Dear Ines,

A memory cell that receives a current $I$ slightly above its static critical current $I_c$ flips after a time that grows as $(I-I_c)^{-1/2}$, and the charge needed for the flip grows with it. The seven problems below derive this law, find its first correction, and apply both to a near-threshold cell.

The premises are these. The struck node has voltage $v$ and constant capacitance $C$, and it is held low at $v=0$. A positive current $I$ flows into the node and raises $v$. The opposite node follows $v$ without delay, so the transistors draw from the struck node a restoring current $i_r(v)$ that depends on $v$ alone; a positive $i_r$ lowers $v$. The pulse is rectangular: it starts at $t=0$ with the cell in its held state, has height $I$, and ends at $t=t_p$. Noise is left out. Charge balance then gives
\begin{equation}
C\frac{dv}{dt}=I-i_r(v). \label{node}
\end{equation}

\section*{Problem 1: How the held state vanishes}

Let $i_r$ be smooth, with $i_r(0)=0$. Let it rise strictly up to a maximum at $v_*$, where $i_r''(v_*)<0$, and then fall strictly to zero at a higher voltage $v_s$. Find the current at which the held state vanishes, and the form of \eqref{node} near that point.

\textbf{Solution.} A steady state satisfies $i_r(v)=I$. For $0<I<i_r(v_*)$ this equation has two roots between $0$ and $v_s$, one on each side of $v_*$. Below the lower root $i_r<I$, so $v$ rises; between the roots $i_r>I$, so $v$ falls; above the upper root $v$ rises again. The lower root is therefore stable and is the held state under current. The upper root is unstable. As $I$ increases, the two roots approach each other, and they merge at
\begin{equation}
I_c=i_r(v_*).
\end{equation}
For $I>I_c$ there is no steady state between $0$ and $v_s$. This is a saddle-node bifurcation.

Set $x=v-v_*$. The first derivative of $i_r$ vanishes at $v_*$, so the Taylor series is $i_r=I_c+\tfrac12 i_r''(v_*)x^2+O(x^3)$. Inserting it in \eqref{node} gives
\begin{equation}
\frac{dx}{dt}=a(I-I_c)+b x^2+O(x^3),\qquad a=\frac1C,\qquad b=-\frac{i_r''(v_*)}{2C}. \label{local}
\end{equation}
Both coefficients are positive. The height of the pulse enters through $I-I_c$, and the curvature of the restoring current enters through $b$.

\section*{Problem 2: A cell with two symmetric states}

Take as a model the restoring current
\begin{equation}
i_r(v)=G\,v\left(1-\frac vV\right)\left(1-\frac{2v}{V}\right), \label{cubic}
\end{equation}
with supply voltage $V$ and conductance $G>0$. Find $v_*$, $I_c$, $a$ and $b$.

\textbf{Solution.} Write $u=v/V$ and $i_r=GV f(u)$ with $f=u(1-u)(1-2u)=u-3u^2+2u^3$. Without a pulse, the steady states are $u=0$, $u=\tfrac12$ and $u=1$. The slope of $f$ is positive at $0$ and $1$ and negative at $\tfrac12$, so the outer two states are stable and the middle one is unstable. The cell stores one bit, and $v_s=V/2$ separates the two basins.

The condition $f'=1-6u+6u^2=0$ has one root below $\tfrac12$,
\begin{equation}
p=\frac12\left(1-\frac1{\sqrt3}\right),
\end{equation}
so $v_*=pV$. The slope $f'$ is positive for $0\le u<p$ and negative for $p<u\le\tfrac12$, as Problem 1 requires. With $u=p+y$, expansion of the cubic gives
\begin{equation}
f=\frac1{6\sqrt3}-\sqrt3\,y^2+2y^3. \label{shift}
\end{equation}
The linear term is absent because $f'(p)=0$. Reading off the constant and the quadratic coefficient, and using $x=Vy$, we obtain
\begin{equation}
I_c=\frac{GV}{6\sqrt3},\qquad a=\frac1C,\qquad b=\frac{\sqrt3\,G}{CV}. \label{params}
\end{equation}

\section*{Problem 3: Time spent in the bottleneck}

Drop the cubic remainder in \eqref{local} and let $\delta=I-I_c>0$. Find the time $T$ to go from $x=-X_1$ to $x=X_2$, with $X_1,X_2>0$ fixed, and its behaviour as $\delta\to0$. Where is the time spent?

\textbf{Solution.} Separating the variables gives
\begin{equation}
T=\int_{-X_1}^{X_2}\frac{dx}{a\delta+bx^2}
=\frac{1}{\sqrt{ab\delta}}\left[\arctan\frac{X_1}{\ell}+\arctan\frac{X_2}{\ell}\right],
\qquad \ell=\sqrt{\frac{a\delta}{b}}. \label{passage}
\end{equation}
As $\delta\to0$ the length $\ell$ shrinks to zero, each arctangent tends to $\pi/2$, and
\begin{equation}
T\simeq\frac{\pi}{\sqrt{ab(I-I_c)}}. \label{law}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to one. The end points have dropped out. Their effect can be bounded: since $\pi/2-\arctan z=\arctan(1/z)<1/z$ for $z>0$,
\begin{equation}
0<\frac{\pi}{\sqrt{ab\delta}}-T<\frac1b\left(\frac1{X_1}+\frac1{X_2}\right).
\end{equation}
The deficit stays finite while $T$ itself diverges.

To locate the delay, set $X_1=X_2=\ell$. Each arctangent is then $\pi/4$, and the time is half of \eqref{law}. Half of the limiting passage time is thus spent within $\ell$ of the point where the held state vanished. At $x=0$ the speed is $a\delta$, which is proportional to $\delta$, whereas the width of the slow region is proportional to $\sqrt\delta$. Their quotient gives the power $\delta^{-1/2}$.

\section*{Problem 4: The pulse length that flips the cell}

For the model \eqref{cubic}, find the shortest pulse that flips the cell at a given $I>I_c$. Show that it obeys \eqref{law}, and find the next term.

\textbf{Solution.} After the pulse the cell evolves with $I=0$. If $v<V/2$ at that moment, the node returns to $0$; if $v>V/2$, it goes to $V$. During the pulse $I-i_r$ is positive for $0\le v\le V/2$, so the node rises steadily to $V/2$. Above $V/2$ it cannot come back, since the speed at $V/2$ is $I/C>0$. The cell therefore flips if $t_p$ exceeds the time $T_f$ at which $v$ reaches $V/2$, and it recovers if $t_p<T_f$.

Let $q=\tfrac12-p=1/(2\sqrt3)$ and $\epsilon=(I-I_c)/(GV)$. From \eqref{node} and \eqref{shift},
\begin{equation}
T_f=\frac CG J(\epsilon),\qquad
J=\int_{-p}^{q}\frac{dy}{\epsilon+\sqrt3\,y^2-2y^3}. \label{full}
\end{equation}
Put $P=\epsilon+\sqrt3\,y^2$ and split the integrand:
\begin{equation}
\frac1{P-2y^3}=\frac1P+\frac{2y^3}{P(P-2y^3)}. \label{split}
\end{equation}
The first part is the passage integral of Problem 3. Its expansion for small $\epsilon$ is
\begin{equation}
\int_{-p}^{q}\frac{dy}{P}=\frac{\pi}{\sqrt{\sqrt3\,\epsilon}}-\frac1{\sqrt3}\left(\frac1p+\frac1q\right)+o(1),
\end{equation}
and the bracket term equals $(\sqrt3+1)+2=3+\sqrt3$.

In the second part, combine the values at $y$ and $-y$ for $0<y<p$. Their sum is
\begin{equation}
\frac{8y^6}{P(P^2-4y^6)}.
\end{equation}
This is positive and grows as $\epsilon$ decreases, with the finite limit $8/[\sqrt3(3-4y^2)]$. The remaining piece, $p<y<q$, also grows monotonically to its limit. By monotone convergence the second part of \eqref{split} contributes, as $\epsilon\to0$,
\begin{equation}
\int_0^p\frac{8\,dy}{\sqrt3(3-4y^2)}+\int_p^q\frac{2\,dy}{\sqrt3\,y(\sqrt3-2y)}
=\frac23\ln\frac{\sqrt3+2p}{4p}=2\ln\frac{1+\sqrt3}{2}. \label{logs}
\end{equation}
The last step uses $(\sqrt3+2p)/(4p)=[(1+\sqrt3)/2]^3$.

Now express the overdrive as a fraction of the critical current, $r=(I-I_c)/I_c$. By \eqref{params}, $\sqrt3\,\epsilon=r/6$. Collecting the terms gives
\begin{equation}
T_f=\frac CG\left[\pi\sqrt{\frac6r}-K+o(1)\right],\qquad
K=3+\sqrt3-2\ln\frac{1+\sqrt3}{2}. \label{two}
\end{equation}
The constant is $K=$ 4.11. The first term is \eqref{law} with the values \eqref{params}, because $ab(I-I_c)=(G/C)^2r/6$. The correction shortens the flip by a fixed time $KC/G$ in the limit $r\to0$.

\section*{Problem 5: The critical charge}

Define the critical charge as the charge in the shortest pulse that flips the cell, $Q_c(I)=I\,T_f(I)$. Find its behaviour for all $I>I_c$.

\textbf{Solution.} Multiplying the flip time by $I$ gives
\begin{equation}
Q_c=CV\int_0^{1/2}\frac{du}{1-GVf(u)/I}. \label{charge}
\end{equation}
For $0<u<\tfrac12$ the function $f$ is positive, so the integrand falls as $I$ increases, and $Q_c$ falls with it. As $I\to\infty$ the integrand tends to one, and $Q_c\to CV/2$. This is the charge that lifts the capacitance to the separating voltage before the restoring current can remove any of it.

At the other end, \eqref{two} and $I_cC/G=CV/(6\sqrt3)$ give
\begin{equation}
Q_c\simeq\frac{\pi I_c}{\sqrt{ab(I-I_c)}}=\frac{\pi CV}{3\sqrt{2r}},\qquad r\to0. \label{qdiv}
\end{equation}
The critical charge diverges as $I$ approaches $I_c$ from above. The extra charge is carried away by the restoring current while the node creeps through the bottleneck: the node stores $CV/2$ at the separating voltage, and the transistors have removed the rest.

For $0<I\le I_c$ the node starts below the lowest root of $i_r=I$ and cannot cross it. No pulse length flips the cell there. In this model, a delivered charge above $CV/2$ is necessary for a flip by a rectangular pulse but does not suffice; the height of the pulse must be stated too.

\section*{Problem 6: The current needed at a fixed pulse length}

Your pulse generator fixes $t_p$, and you raise $I$ until the cell flips. Use the two leading terms of \eqref{two} to find the flipping current $I_f$. How can $I_c$ be read from such data, and how does an error in the current affect the flip time?

\textbf{Solution.} Set $T_f=t_p$ in \eqref{two}, drop the $o(1)$ term, and solve for $r$:
\begin{equation}
\frac{I_f-I_c}{I_c}=\frac{6\pi^2}{(Gt_p/C+K)^2}. \label{inverse}
\end{equation}
For long pulses the excess current falls as $t_p^{-2}$. Equivalently,
\begin{equation}
\frac1{(t_p+KC/G)^2}=\frac{ab}{\pi^2}\,(I_f-I_c). \label{line}
\end{equation}
The left side plotted against $I_f$ is a straight line within this approximation. It meets zero at $I_c$, and its slope gives the product $ab$.

For the sensitivity, take the logarithm of \eqref{law} and differentiate at fixed $a$, $b$ and $I_c$:
\begin{equation}
\frac{dT}{T}=-\frac{dI}{2(I-I_c)}. \label{sens}
\end{equation}
The error in the current is measured against the overdrive $I-I_c$, not against $I$. The same current error therefore causes a relative time error that grows as $1/(I-I_c)$ on approach to the critical current.

\section*{Problem 7: A near-threshold cell at 0.45 V}

A model cell runs at $V=$ 0.45 V, near the threshold voltage of its transistors. Its restoring current is \eqref{cubic}, with an assumed conductance $G=$ 2 $\mu$A/V and an assumed node capacitance $C=$ 0.5 fF. Find $I_c$ and the flip times and critical charges at $r=$ 0.01, 0.04 and 0.16. Does a pulse of 5 ns at $r=$ 0.04 flip the cell? If not, what current does that pulse length require?

\textbf{Solution.} The near-threshold supply enters through $V$ and through the assumed $G$. The time unit is $C/G=$ 0.250 ns, and \eqref{params} gives $I_c=$ 86.6 nA. The table lists the flip time from the square-root law \eqref{law}, from the two terms of \eqref{two}, and from the integral \eqref{full}. The last column is the critical charge $I\,T_f$ computed with the integral.

\begin{center}
\begin{tabular}{lcccc}
$r$ & law (ns) & two terms (ns) & integral (ns) & $Q_c$ (fC)\\
\hline
0.01 & 19.2 & 18.2 & 18.2 & 1.59\\
0.04 & 9.62 & 8.59 & 8.56 & 0.771\\
0.16 & 4.81 & 3.78 & 3.75 & 0.377
\end{tabular}
\end{center}

From one row to the next the overdrive grows fourfold, and the square-root law halves the time. In the first row the two-term result and the integral agree to better than one part in a hundred. The charges fall down the column toward the limit of Problem 5, $CV/2=$ 0.113 fC, and all three lie above it.

The relative overdrive $r$ is varied in the figure, which shows the three flip times of the table at fixed $V=$ 0.45 V, $G=$ 2 $\mu$A/V and $C=$ 0.5 fF. The square-root law lies above the integral throughout, and their ratio moves away from one as $r$ grows. The two-term result follows the integral closely at small $r$ and drops visibly below it at the right edge.

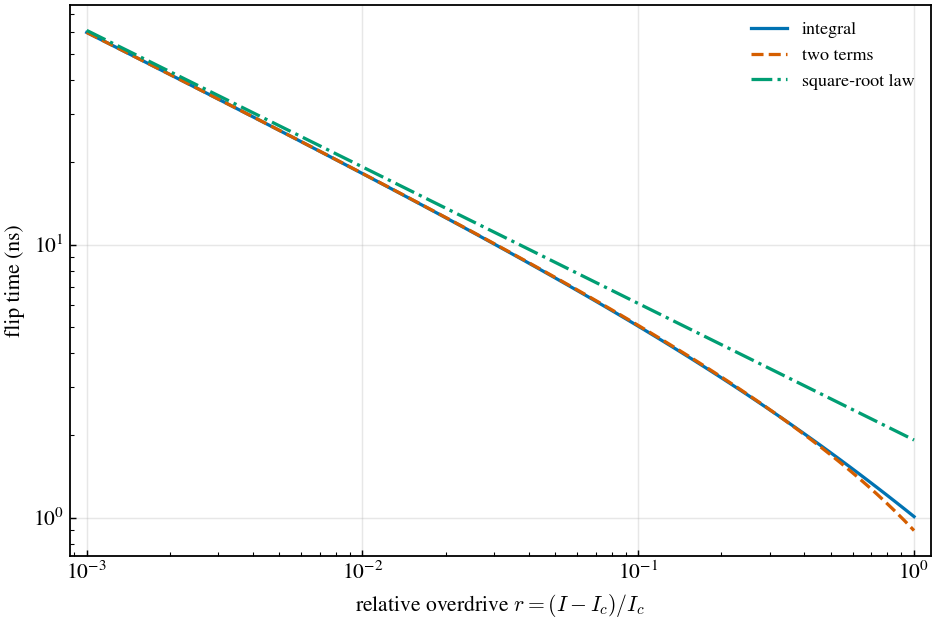

At $r=$ 0.04 the cell needs 8.56 ns. The pulse of 5 ns ends earlier, with the node still below $V/2$, so the cell recovers its bit. The pulse has delivered 0.450 fC, which is more than $CV/2$. Its current exceeds $I_c$ and its charge exceeds the short-pulse critical charge, yet the bit survives.

For a flip at this pulse length, \eqref{inverse} requires $r=$ 0.102, which is a current of 95.4 nA. As a check, the integral \eqref{full} at this current returns a flip time of 4.97 ns.

These numbers belong to the model with the assumed $G$ and $C$. At fixed $r$ the flip time scales as $C/G$ and the critical charge as $CV$, so the table can be rescaled to the values you extract for your cell, provided that \eqref{cubic} describes its restoring current.

Yours,

Tomas